# Defocus loss of NILS and the pitch scaling of focus depth in three-beam imaging

## Statement and conventions

A binary mask carries equal lines and spaces whose pitch, in wafer-scale units, is $p$. Coherent light of vacuum wavelength $\lambda$ falls on it along the optical axis. The image forms in a uniform medium of refractive index $n$, and the pupil passes diffraction orders $0$ and $\pm1$.

The following conventions hold throughout.

- The $x$ axis runs across the lines, with $x=0$ at the centre of a clear space. The edges of that space lie at $x=\pm p/4$, and the nominal edge is $x_e=p/4$.
- The $z$ axis points along the propagation direction in the image medium, with $z=0$ at best focus. The time factor is $e^{-i\omega t}$, so a forward wave varies as $e^{+ik_z z}$ with $k_z>0$.
- The electric field is parallel to the lines (TE polarization). The fields of all orders are then parallel, and they add as scalars.
- The intensity is $I=|E|^2$, normalized to 1 for a fully clear mask.
- The normalized image log-slope uses the nominal line width $w=p/2$ and counts a fall from space to line as positive:

$$\mathrm{NILS}=-\,w\,\frac{1}{I}\frac{\partial I}{\partial x}\bigg|_{x=x_e}.$$

The result to be derived is

$$\boxed{\;\mathrm{NILS}(z)=8\cos\varphi,\qquad \varphi=\frac{2\pi z}{\lambda}\left[n-\sqrt{n^2-\frac{\lambda^2}{p^2}}\,\right]\;}$$

together with a focus range that scales as $np^2/\lambda$ when the diffraction angle is small.

Three shorthands are useful: $k=2\pi n/\lambda$, $K=2\pi/p$ and $q=\sqrt{k^2-K^2}$. With them, $\varphi=(k-q)z$. The first orders are passed, so $\lambda/p<\mathrm{NA}\le n$, and $q$ is real.

## First derivation: interference of diffraction orders

**Order amplitudes.** The thin-mask transmission $t(x)$ is 1 in the spaces and 0 in the lines. Its Fourier coefficients are

$$a_j=\frac1p\int_{-p/4}^{p/4}e^{-2\pi i jx/p}\,dx=\frac{\sin(\pi j/2)}{\pi j},\qquad a_0=\frac12 .$$

Hence $a_{\pm1}=1/\pi$ and $a_{\pm2}=0$.

**Propagation.** Order $j$ has transverse wave number $jK$. The Helmholtz equation fixes its axial wave number as $\sqrt{k^2-j^2K^2}$. The axial order therefore gains the phase $kz$ over a defocus $z$, while each first order gains $qz$. The sum of the three waves is

$$E(x,z)=\frac12e^{ikz}+\frac1\pi e^{iqz}\left(e^{iKx}+e^{-iKx}\right)
=e^{ikz}\left[\frac12+\frac2\pi e^{-i\varphi}\cos Kx\right].$$

The prefactor $e^{ikz}$ has unit modulus and drops out of the intensity.

**Intensity.** Multiplying the bracket by its complex conjugate gives

$$I(x,z)=\frac14+\frac2\pi\cos\varphi\,\cos Kx+\frac4{\pi^2}\cos^2Kx .$$

The middle term comes from interference between order 0 and the first orders, and it carries the focus dependence. The last term comes from the first orders alone. Their axial phases are equal, so it does not depend on $z$.

**Slope at the edge.** Differentiation gives

$$\frac{\partial I}{\partial x}=-K\sin Kx\left[\frac2\pi\cos\varphi+\frac8{\pi^2}\cos Kx\right].$$

At $x_e=p/4$ one has $Kx_e=\pi/2$, so $\cos Kx_e=0$ and $\sin Kx_e=1$. Therefore

$$I(x_e,z)=\frac14,\qquad \frac{\partial I}{\partial x}\bigg|_{x_e}=-\frac{2\pi}{p}\,\frac{2}{\pi}\cos\varphi=-\frac4p\cos\varphi .$$

Insertion into the definition yields

$$\mathrm{NILS}=\frac p2\cdot4\cdot\frac4p\cos\varphi=8\cos\varphi .$$

## Second derivation: edge symmetry and superposition of mask edges

This route works with the field and its slope at the edge. It needs neither the order amplitudes nor the intensity profile.

**NILS as a logarithmic derivative of the field.** Let $u(z)=E(x_e,z)$ and $g(z)=\partial_xE(x_e,z)$. From $I=EE^*$ it follows that $\partial_x\ln I=2\,\mathrm{Re}(\partial_xE/E)$, so

$$\mathrm{NILS}=-2w\,\mathrm{Re}\frac{g}{u}=-p\,\mathrm{Re}\frac gu .$$

**Edge field from symmetry.** Reflection about the edge exchanges lines and spaces:

$$t(x_e+s)+t(x_e-s)=1 .$$

Imaging and propagation are linear, invariant under lateral shifts and even in $x$. The fields consequently obey the same relation, with the field of a clear mask on the right:

$$E(x_e+s,z)+E(x_e-s,z)=e^{ikz}.$$

Setting $s=0$ gives $u(z)=\tfrac12e^{ikz}$.

**Edge slope at best focus.** Let the pupil have unit transmission for spatial frequencies $|\nu|<\nu_c=\mathrm{NA}/\lambda$ and zero transmission beyond. The focused field is the convolution of $t$ with

$$h(x)=\int_{-\nu_c}^{\nu_c}e^{2\pi i\nu x}\,d\nu=\frac{\sin2\pi\nu_cx}{\pi x},\qquad h(0)=2\nu_c .$$

The derivative of the mask is a row of delta functions of alternating sign at the edges $x_e+mp/2$, with a negative sign at $m=0$. The field slope is thus a sum over edges:

$$g(0)=-\sum_{m=-\infty}^{\infty}(-1)^m h\!\left(\frac{mp}2\right)
=-\left[2\nu_c+\frac{4}{\pi p}\sum_{m=1}^{\infty}(-1)^m\frac{\sin m\theta}{m}\right],\qquad \theta=\pi\nu_cp .$$

The sum is taken symmetrically about $m=0$. The remaining series is the sawtooth series. It equals $-\theta/2$ for $|\theta|<\pi$ and repeats with period $2\pi$, so for $\pi<\theta<3\pi$ it equals $\pi-\theta/2$. In that interval

$$g(0)=-\left[2\nu_c+\frac4p-2\nu_c\right]=-\frac4p .$$

The cutoff frequency cancels. The interval $\pi<\theta<3\pi$ is the condition

$$1<\frac{\mathrm{NA}\,p}{\lambda}<3 .$$

**Edge slope out of focus.** A shift of the mask by half a pitch also exchanges lines and spaces: $t(x+p/2)=1-t(x)$. The difference between $E$ and its lateral mean therefore changes sign under this shift, and it contains odd harmonics of $1/p$ alone. Since $\nu_c<3/p$, the harmonics $\pm1$ remain. Each satisfies $\partial_x^2f=-K^2f$, and the lateral mean has zero derivative. Hence

$$\partial_x^3E=-K^2\,\partial_xE .$$

Differentiating the Helmholtz equation $\partial_z^2E+\partial_x^2E+k^2E=0$ with respect to $x$ and setting $x=x_e$ gives

$$g''(z)=-(k^2-K^2)\,g(z)=-q^2g(z).$$

The two independent solutions are $e^{iqz}$ and $e^{-iqz}$. The field in the image medium travels forward, which selects the first:

$$g(z)=-\frac4p\,e^{iqz}.$$

**Ratio.** Division by $u(z)=\tfrac12e^{ikz}$ gives $g/u=-(8/p)e^{-i(k-q)z}$. Therefore

$$\mathrm{NILS}=-p\,\mathrm{Re}\left[-\frac8p e^{-i\varphi}\right]=8\cos\varphi .$$

In this picture, defocus turns the phase of the edge slope relative to that of the edge field. Both magnitudes stay fixed, and the NILS measures the in-phase part of the slope.

## From NILS to usable focus range

**Loss near best focus.** The loss relative to best focus is

$$8-\mathrm{NILS}=8(1-\cos\varphi)=16\sin^2\frac\varphi2 ,$$

with leading term $4\varphi^2$. It is quadratic in the defocus.

**Choice of criterion.** Let a feature count as usable while $\mathrm{NILS}\ge N$, on the focus interval that contains $z=0$. The resist model is a constant threshold set at the edge intensity $1/4$. The difference from this threshold factorizes:

$$I-\frac14=\frac2\pi\cos Kx\left[\cos\varphi+\frac2\pi\cos Kx\right].$$

At the line centre $\cos Kx=-1$, so the line centre stays below threshold when $\cos\varphi>2/\pi$. Under the same condition the square bracket is positive for every $x$. The sign of $I-\tfrac14$ then equals the sign of $\cos Kx$, and the printed line width is $p/2$ at each such focus. In terms of NILS the condition is $\mathrm{NILS}>16/\pi$. A floor in the interval $16/\pi<N<8$ thus guarantees both the required slope and an intact line.

**Focus range.** The floor is reached at $|\varphi|=\arccos(N/8)$. Use the identity

$$n-\sqrt{n^2-\frac{\lambda^2}{p^2}}=\frac{\lambda^2/p^2}{n+\sqrt{n^2-\lambda^2/p^2}} .$$

The total range, from negative to positive defocus, is then

$$D=\frac{p^2}{\pi\lambda}\left[n+\sqrt{n^2-\frac{\lambda^2}{p^2}}\,\right]\arccos\frac N8 .$$

**Small diffraction angle.** The first orders travel at an angle $\vartheta$ to the axis, with $\sin\vartheta=\lambda/(np)$. For $\lambda/(np)\to0$ the square bracket tends to $2n$, and

$$\varphi\to\frac{\pi\lambda z}{np^2},\qquad D\to D_s=\frac{2}{\pi}\arccos\!\left(\frac N8\right)\frac{np^2}{\lambda}.$$

This is the stated scaling. The small quantity is the angle $\vartheta$; the defocus phase $\varphi$ need not be small. At finite angle

$$\frac{D}{D_s}=\frac{1+\cos\vartheta}{2}<1 ,$$

so the scaling law overstates the range. Because $\cos\vartheta$ rises with pitch, $D$ grows faster than $p^2$ at fixed $n$ and $\lambda$.

**Dose sensitivity.** Let the dose rise by a small fraction $\delta$. To first order, each edge moves into the line by $w\delta/\mathrm{NILS}$. The line has two edges, so

$$\frac{\Delta w}{w}=-\frac{2\delta}{\mathrm{NILS}}=-\frac{\delta}{4\cos\varphi}.$$

Defocus thus multiplies the dose sensitivity of the line width by $1/\cos\varphi$.

## KrF example

Take a KrF wavelength of 248 nm, a numerical aperture of 0.80, a pitch of 400 nm and an image medium of index 1. The ratio $\mathrm{NA}\,p/\lambda$ is 1.29, which lies between 1 and 3, so the three-beam condition holds. The first orders have $\sin\vartheta=$ 0.620.

At a defocus of 100 nm the phase is $\varphi=$ 0.546 rad, and the NILS falls from 8 to 6.84. A dose increase of 5 % then narrows the line by 1.46 % to first order, compared with 1.25 % at best focus.

For an assumed floor $N=$ 6, which exceeds $16/\pi=$ 5.09, the total focus ranges are as follows. The other conditions are unchanged, and each pitch satisfies the three-beam condition.

| Pitch $p$ (nm) | $D$ (nm) | Small-angle $D_s$ (nm) |
|---:|---:|---:|
| 350 | 194 | 227 |
| 400 | 265 | 297 |
| 600 | 638 | 668 |
| 800 | 1160 | 1190 |

Doubling the pitch from 400 nm to 800 nm multiplies $D_s$ by 4 and $D$ by 4.37. These ranges belong to the model with the assumed NILS floor.

How much defocus does each pitch tolerate before the NILS reaches the floor? The plot shows $\mathrm{NILS}(z)$ for pitches of 400 nm, 600 nm and 800 nm, with $\lambda=$ 248 nm, $n=$ 1 and the assumed floor $N=$ 6 held fixed. The width of a curve at the floor is the focus range $D$: it is larger for the middle pitch than for the smallest, while the curve for the largest pitch stays above the floor over the whole defocus interval shown.

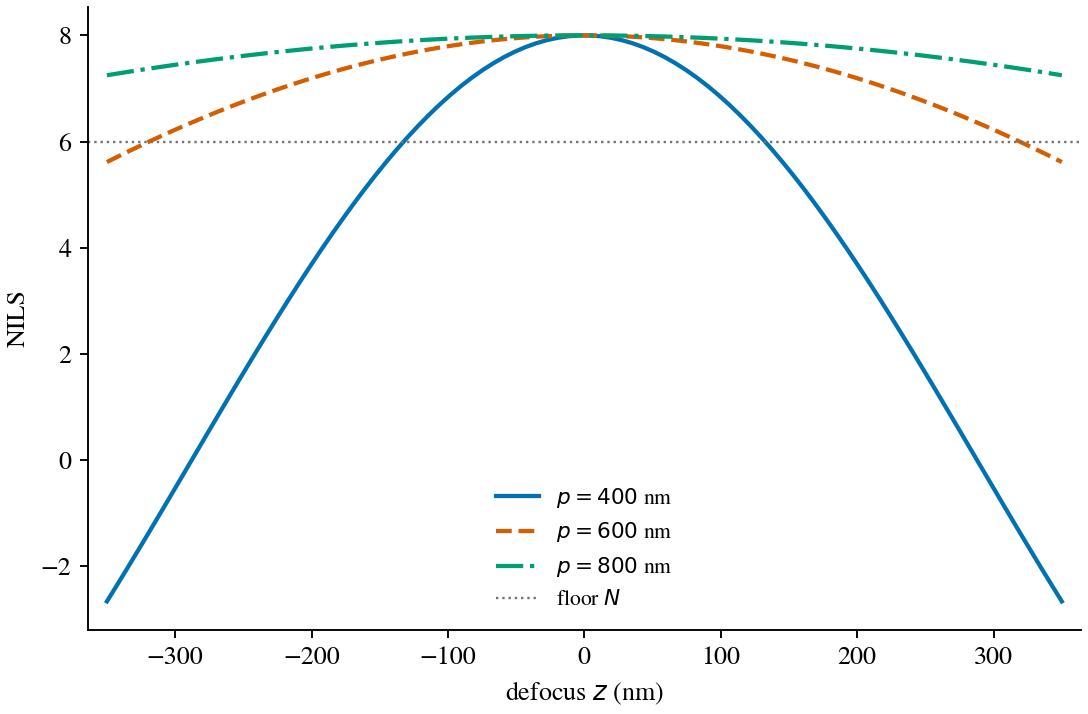

## What each route assumes

Both routes share these premises:

- a thin binary mask with equal lines and spaces, lit by coherent axial light;
- TE polarization and a uniform image medium without a reflected wave;
- a pupil free of aberration, with no angle-dependent amplitude factor;
- a defocus that acts through propagation in the image medium.

**The first route** assumes that the field is a sum of three plane waves with amplitudes $1/2$, $1/\pi$ and $1/\pi$. It uses the pupil at three frequencies, where the transmission must be equal. The equal widths of line and space enter through the Fourier coefficients and through the position $x_e=p/4$.

**The second route** assumes a pupil with unit transmission over its whole band and a sharp cutoff, because the kernel $h$ is built from that band. The equal widths enter through the two exchange symmetries of the mask. The three-beam condition enters twice: it selects the branch of the sawtooth series, and it closes the equation for the edge slope. The absence of a backward wave selects the solution $e^{iqz}$.

The scaling $D\propto np^2/\lambda$ requires two further premises in either route: a fixed NILS floor $N$ and a small value of $\lambda/(np)$.